# Adiabatic evolution of a resonance

**Conventions.** One electron, one dimension, charge $-e$ with $e>0$. A ramp lasts from $t=0$ to $t=T$, with $s=t/T$ and $\nu=T/\hbar$. Primes are derivatives with respect to $s$. The superscript $^{\mathsf T}$ is the transpose without complex conjugation. A resonance has the complex energy $z=E-i\Gamma/2$, so that a constant $z$ gives a probability decaying as $e^{-\Gamma t/\hbar}$.

## Problem 1. Removing the leads

A well between two barriers has two retained levels with amplitudes $c_1,c_2$ and a real symmetric Hamiltonian $h(t)$. Lead $l$ has states of energy $\varepsilon_k+u_l(t)$, where $u_l$ is its electrostatic shift. Level $n$ couples to each state of lead $l$ through the real amplitude $V_{ln}(t)$, independent of $k$. The $\varepsilon_k$ fill the whole energy axis with constant density $\rho_l$ (wide-band premise). The leads are empty at $t=0$. Find the closed equation for $c=(c_1,c_2)^{\mathsf T}$.

**Solution.** The lead amplitudes obey

$$i\hbar\dot c_{lk}=(\varepsilon_k+u_l)c_{lk}+\sum_m V_{lm}c_m .$$

With $c_{lk}(0)=0$,

$$c_{lk}(t)=-\frac{i}{\hbar}\int_0^t dt'\,e^{-i\varepsilon_k(t-t')/\hbar}\,e^{-\frac{i}{\hbar}\int_{t'}^{t}u_l\,dt''}\sum_m V_{lm}(t')c_m(t').$$

Insert this in $i\hbar\dot c_n=\sum_m h_{nm}c_m+\sum_{lk}V_{ln}c_{lk}$. The sum over $k$ needs the kernel $\int d\varepsilon\,e^{-i\varepsilon\tau/\hbar}$ with $\tau=t-t'\ge0$. Cut the integral at $\pm D$. It becomes $2\hbar\sin(D\tau/\hbar)/\tau$, whose integral over $\tau>0$ is $\pi\hbar$. As $D\to\infty$ its weight gathers at $\tau=0$, where the phase from $u_l$ equals 1. Hence

$$i\hbar\dot c=Hc,\qquad H=h-\frac{i}{2}W,\qquad W_{nm}=2\pi\sum_l\rho_lV_{ln}V_{lm}.$$

This is the Feshbach-projected Hamiltonian. It is complex symmetric, $H^{\mathsf T}=H$, and stays local in time when $h$, $V_{ln}$ and $u_l$ vary. The matrix $W$ is a sum of terms $vv^{\mathsf T}$ with real $v$, so it is positive semidefinite. For an eigenvector $r$ of $H$,

$$\operatorname{Im}z\;r^\dagger r=-\tfrac12\,r^\dagger Wr\le0,$$

and therefore $\Gamma\ge0$.

## Problem 2. Eigenvectors that need no geometric factor

Let the entries of $H(s)$ be twice continuously differentiable, and let the eigenvalues $z_1(s),z_2(s)$ stay distinct. Find eigenvectors with $r_m^{\mathsf T}r_n=\delta_{mn}$ and their derivatives.

**Solution.** Put $d=H_{22}-H_{11}$ and $\delta=z_2-z_1$. Then $\delta^2=d^2+4H_{12}^2\ne0$. Define a complex angle $\theta$ by

$$\cos\theta=\frac{d}{\delta},\qquad \sin\theta=\frac{2H_{12}}{\delta}.$$

The squares add to 1, so $e^{i\theta}=\cos\theta+i\sin\theta$ has no zero and $\theta(s)$ can be chosen smooth. The Hamiltonian is

$$H=\frac{z_1+z_2}{2}+\frac{\delta}{2}\begin{pmatrix}-\cos\theta&\sin\theta\\ \sin\theta&\cos\theta\end{pmatrix},$$

with eigenvectors for $z_1$ and $z_2$

$$r_1=\begin{pmatrix}\cos\frac\theta2\\-\sin\frac\theta2\end{pmatrix},\qquad r_2=\begin{pmatrix}\sin\frac\theta2\\ \cos\frac\theta2\end{pmatrix}.$$

Differentiation gives

$$r_1'=-q\,r_2,\qquad r_2'=q\,r_1,\qquad q=\frac{\theta'}{2}=\frac{d\,H_{12}'-H_{12}\,d'}{\delta^2}.$$

The last form follows from $\theta'=\cos\theta(\sin\theta)'-\sin\theta(\cos\theta)'$, in which the terms with $\delta'$ cancel. Since $r_1^{\mathsf T}r_1'=0$, this normalisation leaves no separate geometric factor along the ramp.

## Problem 3. Amplitudes relative to the resonance

Write the state in the well as

$$\psi(s)=e_1(s)\,[a(s)r_1(s)+b(s)r_2(s)],\qquad e_1(s)=\exp\Big(-i\nu\int_0^s z_1\,du\Big).$$

Find the equations for $a$ and $b$.

**Solution.** The Schrödinger equation is $\psi'=-i\nu H\psi$. Insert $\psi$, use Problem 2, and multiply from the left by $r_1^{\mathsf T}$ and $r_2^{\mathsf T}$:

$$a'=-q\,b,\qquad b'=q\,a-i\nu\delta\,b .$$

These equations are equivalent to the original one. The claim to be proved is that $a$ stays near its initial value for large $\nu$.

## Problem 4. The adiabatic bound

Add the premise $\Gamma_1\le\Gamma_2$ throughout the ramp: the followed resonance is the longer-lived one. Bound the changes of $a$ and $b$ uniformly in $T$.

**Solution.** Let

$$K(s,u)=\exp\Big(-i\nu\int_u^s\delta\,dv\Big).$$

Since $\operatorname{Im}\delta=-(\Gamma_2-\Gamma_1)/2\le0$, we have $|K|\le1$ for $s\ge u$. In integral form,

$$a(s)=a_0-\int_0^s qb\,du,\qquad b(s)=K(s,0)b_0+\int_0^sK(s,u)\,q\,a\,du .$$

Add the absolute values and apply Grönwall's inequality:

$$|a|+|b|\le N_0e^M,\qquad N_0=|a_0|+|b_0|,\quad M=\int_0^1|q|\,du .$$

*Change of $a$.* The second equation of Problem 3 gives $b=\dfrac{i}{\nu\delta}(b'-qa)$. Insert this in $a'=-qb$ and integrate by parts:

$$a(s)-a_0=-\frac{i}{\nu}\left\{\Big[\frac{q}{\delta}b\Big]_0^s-\int_0^s\Big(\frac q\delta\Big)'b\,du-\int_0^s\frac{q^2}{\delta}a\,du\right\}.$$

*Change of $b$.* Here $\partial_uK=i\nu\delta K$, and the same step gives

$$b(s)-K(s,0)b_0=-\frac{i}{\nu}\left\{\Big[K\frac q\delta a\Big]_0^s-\int_0^sK\Big[\Big(\frac q\delta\Big)'a-\frac{q^2}{\delta}b\Big]du\right\}.$$

At $s=1$ both right-hand sides are bounded in modulus by $\hbar CN_0/T$, where

$$C=e^M\left\{\Big|\frac q\delta\Big|_{s=0}+\Big|\frac q\delta\Big|_{s=1}+\int_0^1\left(\Big|\Big(\frac q\delta\Big)'\Big|+\Big|\frac{q^2}{\delta}\Big|\right)du\right\}.$$

$C$ does not contain $T$. For a start in the resonance, $a_0=1$ and $b_0=0$, so

$$r_1^{\mathsf T}(1)\,\psi(1)=\exp\Big(-\frac i\hbar\int_0^TE_1\,dt-\frac1{2\hbar}\int_0^T\Gamma_1\,dt\Big)\,[1+O(1/T)].$$

The error is relative to the decaying exponential, so the formula keeps its meaning after many lifetimes.

## Problem 5. A solvable ramp, and the role of the lifetime order

Take constant $q\neq0$ and constant $\delta$, with $a_0=1$, $b_0=0$. Find $a(1)$, its $1/T$ term, and what happens for $\Gamma_1>\Gamma_2$.

**Solution.** Eliminating $b$ gives $a''+i\nu\delta a'+q^2a=0$. The exponents are

$$\lambda_\pm=\frac i2\left(-\nu\delta\pm\sqrt{\nu^2\delta^2+4q^2}\right),$$

with the root that tends to $\nu\delta$ for large $\nu$. From $a(0)=1$, $a'(0)=0$,

$$a(1)=\frac{\lambda_+e^{\lambda_-}-\lambda_-e^{\lambda_+}}{\lambda_+-\lambda_-}.$$

For large $\nu$, $\lambda_+\simeq iq^2/(\nu\delta)$ and $\lambda_-\simeq-i\nu\delta$. If $\Gamma_1\le\Gamma_2$, then

$$a(1)=1+\frac{i\hbar q^2}{T\delta}+O(1/T^2).$$

The order $1/T$ is thus attained. If $\Gamma_1>\Gamma_2$, the term with $e^{\lambda_-}$ has modulus approaching

$$\frac{|q|^2}{\nu^2|\delta|^2}\,e^{(\Gamma_1-\Gamma_2)T/(2\hbar)},$$

up to a factor that tends to 1. It grows without bound. Slowness alone therefore does not secure the survival formula; the lifetime order in Problem 4 does so for all large $T$.

## Problem 6. From the resonance to the electron in the well

Let $\phi_1(s),\phi_2(s)$ be the real orthonormal eigenvectors of the closed-well Hamiltonian $h(s)$, with distinct energies and $\phi_1$ continuously connected to $r_1$ as $W\to0$. The electron starts in $\phi_1(0)$. Find the survival amplitude $\mathcal A=\phi_1^{\mathsf T}(1)\psi(1)$.

**Solution.** The $\phi_n$ have the form of the $r_n$ with a real angle $\theta_0$. With $\eta=\theta-\theta_0$,

$$\phi_1^{\mathsf T}r_1=\cos\frac\eta2,\qquad \phi_1^{\mathsf T}r_2=\sin\frac\eta2 .$$

The initial amplitudes are $a_0=\cos(\eta_0/2)$ and $b_0=\sin(\eta_0/2)$, where $\eta_0=\eta(0)$. Let $\eta_1=\eta(1)$. Problem 4 gives

$$\frac{\mathcal A}{e_1(1)}=\cos\frac{\eta_1}2\cos\frac{\eta_0}2+K(1,0)\sin\frac{\eta_1}2\sin\frac{\eta_0}2+O(1/T).$$

To find the size of $\eta$, write $H$ in the basis $\phi_n$. Its off-diagonal entry is $-ig/2$ with $g=\phi_1^{\mathsf T}W\phi_2$. Let $\Delta$ be the difference of its diagonal entries, second minus first. Then

$$\tan\eta=-\frac{ig}{\Delta},\qquad \cos\frac\eta2=1+\frac{g^2}{8\Delta^2}+O\Big(\frac{g^4}{\Delta^4}\Big).$$

Positivity of $W$ gives $|g|\le\sqrt{W_{11}W_{22}}$ in this basis. The prefactor thus differs from 1 by terms of second order in width over spacing, plus $O(1/T)$:

$$\boxed{\mathcal A=\exp\Big(-\frac i\hbar\int_0^TE_1dt-\frac1{2\hbar}\int_0^T\Gamma_1dt\Big)\Big[1+O\Big(\frac{g^2}{\Delta^2}\Big)+O\Big(\frac1T\Big)\Big]}$$

Here $g^2/\Delta^2$ stands for its larger endpoint modulus, or the product of the two endpoint values of $|g/\Delta|$ where that enters.

The exponent must contain the eigenvalue itself. Expansion gives $z_1=H_{11}+g^2/(4\Delta)+\dots$ in the basis $\phi_n$. Replacing $z_1$ by $H_{11}$ changes the exponent by an amount proportional to $T$ at fixed ramp shape.

## Problem 7. AlGaAs double barrier under a bias ramp

Model the quasi-bound level of an AlGaAs double barrier with two well levels. The collector bias rises linearly from zero to $V_1=$ 0.1 V in $T=$ 10 ps. All device parameters are assumed:

- lower level at $\varepsilon_0=$ 60 meV above the emitter band edge at zero bias;
- level spacing $\Delta_0=$ 100 meV;
- zero-bias widths $G_1=$ 0.1 meV and $G_2=$ 2 meV, shared equally by the two barriers;
- common level shift $-\lambda eV$ with $\lambda=$ 0.5;
- field coupling of the two levels $\chi eV$ with $\chi=$ 0.1;
- partial widths through emitter and collector barriers scaled by $e^{-\beta s}$ and $e^{+\beta s}$, with $\beta=$ 0.5.

The two zero-bias states have opposite parity. Their couplings have equal signs at the emitter and opposite signs at the collector. The electron starts in the lower state with empty leads. Find its survival amplitude and probability.

**Solution.** *Hamiltonian.* Adding the two barriers gives $W_{nn}=G_n\cosh\beta s$ and $W_{12}=-\sqrt{G_1G_2}\sinh\beta s$. In the zero-bias basis,

$$\begin{aligned}
H_{11}&=\varepsilon_0-\lambda eV_1s-\tfrac i2G_1\cosh\beta s,\\
H_{22}&=\varepsilon_0+\Delta_0-\lambda eV_1s-\tfrac i2G_2\cosh\beta s,\\
H_{12}&=\chi eV_1s+\tfrac i2\sqrt{G_1G_2}\sinh\beta s .
\end{aligned}$$

*Isolation and lifetime order.* From $\delta^2=d^2+4H_{12}^2$,

$$\operatorname{Im}\delta^2=-\Delta_0(G_2-G_1)\cosh\beta s+4\chi eV_1s\sqrt{G_1G_2}\sinh\beta s .$$

This is negative on the whole ramp if

$$\Delta_0(G_2-G_1)>4\chi eV_1\sqrt{G_1G_2}\tanh\beta .$$

The left side is 190 meV², the right side 8.27 meV². So $\delta\neq0$, and the root with positive real part has $\operatorname{Im}\delta<0$. The premises of Problem 4 hold.

*Resonance along the ramp.* With $z_1=(H_{11}+H_{22}-\delta)/2$:

| $s$ | $E_1$ (meV) | $\Gamma_1$ (meV) |
|---|---|---|
| 0 | 60 | 0.100 |
| 1/2 | 34.8 | 0.119 |
| 1 | 9.01 | 0.179 |

*Survival.* Integration over the ramp gives

$$\frac1\hbar\int_0^TE_1\,dt=\text{526.7},\qquad \frac1{2\hbar}\int_0^T\Gamma_1\,dt=\text{0.957} .$$

The first number is the accumulated phase in radians; it enters $\mathcal A$ with a minus sign. The modulus is $|\mathcal A|\simeq$ 0.384 and the survival probability is $|\mathcal A|^2\simeq$ 0.147.

*Error.* At $s=0$ the off-diagonal entry vanishes, so $\eta_0=0$, $a_0=1$ and $b_0=0$. Problems 4 and 6 give

$$\left|\frac{\mathcal A}{e_1(1)}-1\right|\le\left|\cos\frac{\eta_1}2-1\right|+\left(\left|\cos\frac{\eta_1}2\right|+\left|\sin\frac{\eta_1}2\right|\right)\frac{\hbar C}{T}.$$

The first term is 2.3 × 10⁻⁶, and $\hbar C/T$ is 1.5 × 10⁻⁴. The relative error of the amplitude is at most 1.5 × 10⁻⁴ within the model.

*Effect of the ramp on decay.* Holding the width at $G_1$ would give the probability $e^{-G_1T/\hbar}=$ 0.219. The ramped value is smaller because the time integral of $\Gamma_1$ exceeds $G_1T$.

The resonance width $\Gamma_1$ rises ever more steeply along the ramp, while the diagonal width $G_1\cosh\beta s$ stays close to $G_1$. Both are plotted against $s$ for $V_1=$ 0.1 V, $\Delta_0=$ 100 meV, $G_1=$ 0.1 meV, $G_2=$ 2 meV, $\chi=$ 0.1 and $\beta=$ 0.5. Most of the rise therefore comes from the off-diagonal entry $H_{12}$, which mixes the two levels.

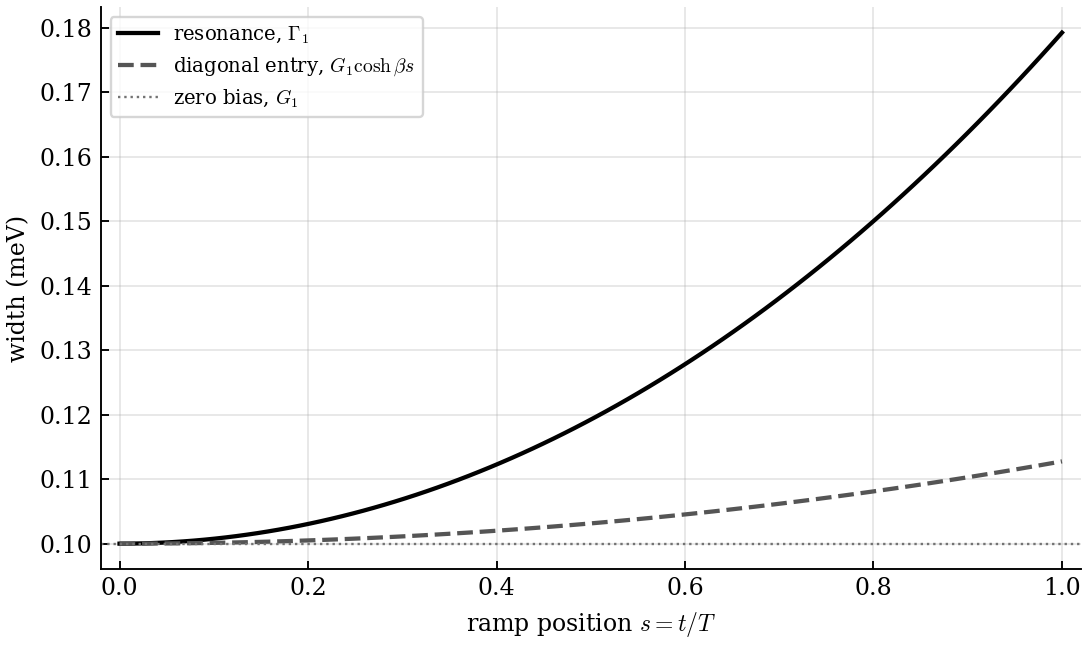

